Appendix: Loss of effective selectivity with recess length in fast germanium etching

1. Model and conventions

A germanium layer between two silicon layers is etched sideways from an open edge by concentrated hydrogen peroxide. The recess is a straight slit of height h and length R(t), with R = 0 at t = 0. The premises are:

• The peroxide number density is held at c₀ at the mouth and equals c_s at the germanium front.
• Peroxide reaches the front by diffusion through liquid at rest, with coefficient D. The profile is quasi-steady, hence linear.
• The front consumes peroxide at the flux k c_s, where k is a velocity.
• The silicon walls draw no peroxide from the slit. Section 6 tests this premise.
• Each germanium atom consumes ν molecules. The model assumes Ge + 2 H₂O₂ → GeO₂ + 2 H₂O with immediate dissolution of the oxide, so ν = 2.

With n the atomic density of germanium, the etch rate at the mouth concentration is v₀ = k c₀/(νn). The intrinsic selectivity S is the ratio of v₀ to the silicon etch rate at c₀. The effective selectivity S_eff is the recess length divided by the silicon thickness lost from one exposed face at the mouth.

2. The recess law

Supply equals consumption:

D(c₀ − c_s)/R = k c_s, so c_s = c₀/(1 + kR/D).

The front velocity is proportional to c_s:

dR/dt = v₀/(1 + kR/D).

Separating the variables and integrating from R = 0 gives

v₀t = R + kR²/(2D).

Silicon at the mouth is exposed to c₀ throughout the time t and loses

w = v₀t/S = (R/S)[1 + kR/(2D)].

Therefore

S_eff = R/w = S/[1 + kR/(2D)].

3. Dimensional analysis

The five quantities R, t, v₀, k and D contain two dimensions, length and time, and so form three independent groups. With the length Λ = 2D/k, a convenient choice is

r = R/Λ, θ = v₀t/Λ, β = v₀/k = c₀/(νn).

S is a fourth group. In the quasi-steady model β drops out of the relation between the others:

θ = r + r², S_eff/S = 1/(1 + r).

Solving for r at a given time gives

r = [√(1 + 4θ) − 1]/2, S_eff/S = 2/[1 + √(1 + 4θ)].

The momentary selectivity, the ratio of the two etch rates at one instant, is S/(1 + 2r). It falls to S/2 at R = D/k, whereas S_eff falls to S/2 at R = 2D/k. The lengths differ because S_eff also counts the earlier, faster part of the etch.

4. Small and large regimes

Recess length. Expansion of 1/(1 + r) gives

R ≪ Λ: S_eff ≈ S(1 − R/Λ)
R ≫ Λ: S_eff ≈ S(Λ/R)(1 − Λ/R).

The leading forms S and SΛ/R exceed S_eff by the factors 1 + r and 1 + 1/r. Both factors equal 2 at r = 1, which is also where the leading forms meet. This fixes the crossover at R = Λ.

The plot below shows S_eff/S against R/Λ in the quasi-steady model, where no other parameter enters, with each leading form drawn on its own side of the crossover. The full result bends gradually from one form to the other and lies furthest below them, by a factor of 2, where they meet.

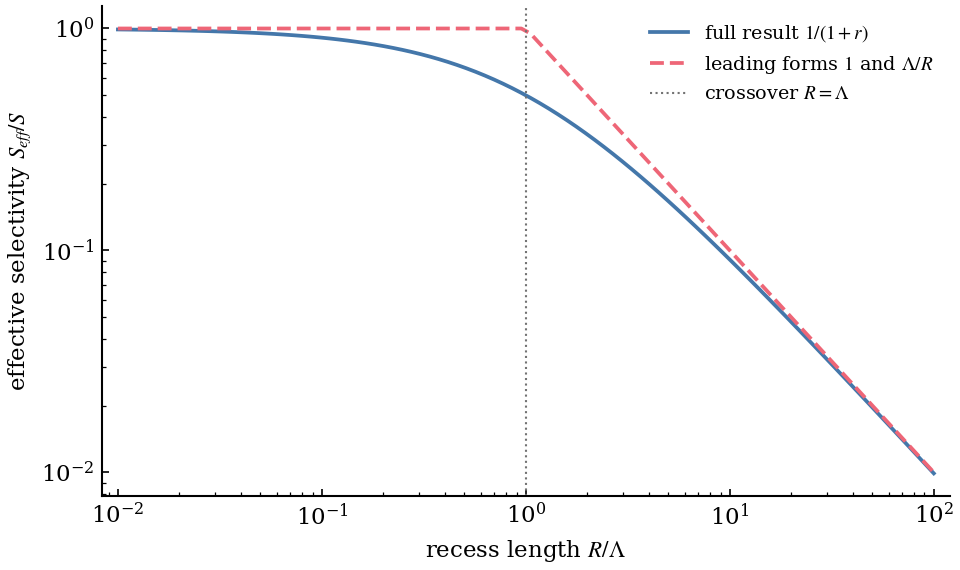

Etch time. Expansion of the solution for r gives

θ ≪ 1: R ≈ v₀t(1 − θ), S_eff ≈ S(1 − θ)
θ ≫ 1: R ≈ √(Λv₀t) − Λ/2, S_eff ≈ S[1/√θ − 1/(2θ)].

The leading forms meet at θ = 1, where S_eff/S = (√5 − 1)/2. Half the intrinsic selectivity is reached at θ = 2.

Diffusion coefficient. At fixed R, k and S the crossover is D* = kR/2:

D ≫ D*: S_eff ≈ S(1 − D*/D)
D ≪ D*: S_eff ≈ S(D/D*)(1 − D/D*).

Surface reaction. At fixed R, D, c₀ and S, a change of k changes v₀ in proportion. The crossovers are k* = 2D/R and v₀* = 2Dc₀/(νnR), and r = k/k* = v₀/v₀*. Hence

v₀ ≪ v₀*: S_eff ≈ S(1 − v₀/v₀*)
v₀ ≫ v₀*: S_eff ≈ S(v₀*/v₀)(1 − v₀*/v₀).

The etch time is

t = R/v₀ + νnR²/(2Dc₀).

Its second term does not contain v₀. A faster surface reaction therefore cannot bring the time below νnR²/(2Dc₀), while the silicon loss v₀t/S keeps growing with v₀.

Peroxide density. If k and S stay fixed while c₀ changes, Λ and S_eff(R) are unchanged. The etch time varies as 1/c₀.

Intrinsic selectivity. At fixed R, S_eff is proportional to S. If instead the silicon loss is limited to w, then θ = Sw/Λ and the longest permitted recess is

R_max = (Λ/2)[√(1 + 4Sw/Λ) − 1].

Its limits are

Sw ≪ Λ: R_max ≈ Sw(1 − Sw/Λ)
Sw ≫ Λ: R_max ≈ √(SwΛ) − Λ/2.

Beyond the crossover S = Λ/w, the leading gain in reach is proportional to √S instead of S.

5. Correction for the moving front

The quasi-steady profile requires the diffusion time R²/D to be short compared with the advance time R/(dR/dt). Their ratio is

(R/D)(dR/dt) = β · 2r/(1 + 2r) < β.

The premise is therefore β ≪ 1. In the diffusion limit, r → ∞, the leading correction in β follows from the time-dependent diffusion equation. With c = 0 at the front and R = 2λ√(Dt), its solution is

c/c₀ = 1 − erf[x/(2√(Dt))]/erf λ,

where x is the distance from the mouth. Equating the diffusive flux at the front to νn dR/dt gives

√π λ exp(λ²) erf λ = β.

For small λ the left side is 2λ² + 4λ⁴/3 + …, so 2λ² ≈ β(1 − β/3). At fixed R the time is R²/(4λ²D), which exceeds the quasi-steady value by the factor 1 + β/3 to this order. The effective selectivity is lowered by the fraction β/3.

6. Numbers for a model etch in concentrated peroxide

The mouth density is c₀ = 6 × 10²¹ cm⁻³, the slit height is h = 1 µm and the target recess is R = 100 µm. The assumed material parameters are n = 4.4 × 10²² cm⁻³, v₀ = 20 nm/s and S = 50000. They give β = 0.0682 and k = 2.93 × 10⁻⁷ m/s.

Three assumed diffusion coefficients represent an open slit (A) and two increasingly obstructed slits (B and C). In each case D is defined as the flux per unit front area divided by the mean density gradient.

Case | D (m²/s) | Λ (µm) | r | S_eff/S | S_eff
A | 10⁻⁹ | 6820 | 0.0147 | 0.986 | 4.93 × 10⁴
B | 10⁻¹⁰ | 682 | 0.147 | 0.872 | 4.36 × 10⁴
C | 10⁻¹¹ | 68.2 | 1.47 | 0.405 | 2.03 × 10⁴

The next table gives the etch time and silicon loss at the target recess, the crossover rate v₀*, and the longest recess for a permitted silicon loss of 2 nm.

Case | t (s) | w (nm) | v₀* (nm/s) | R_max (µm)
A | 5070 | 2.03 | 1360 | 98.6
B | 5730 | 2.29 | 136 | 88.5
C | 1.23 × 10⁴ | 4.93 | 13.6 | 55.2

Cases A and B lie below the crossover r = 1, and case C lies above it. In case C the assumed v₀ exceeds v₀*, so S_eff is less than half of S.

The moving-front correction derived for r → ∞ is β/3 = 0.0227, as a fraction of S_eff.

The wall premise can be tested by assuming that silicon consumes as many peroxide molecules per etched volume as germanium does, and that the silicon etch rate does not rise as the peroxide density falls below c₀. The two walls then recede nowhere faster than v₀/S, so the ratio of their consumption to that of the front is at most

2R(1 + 2r)/(hS).

This bound grows with r and is therefore largest in case C, where it equals 0.0157.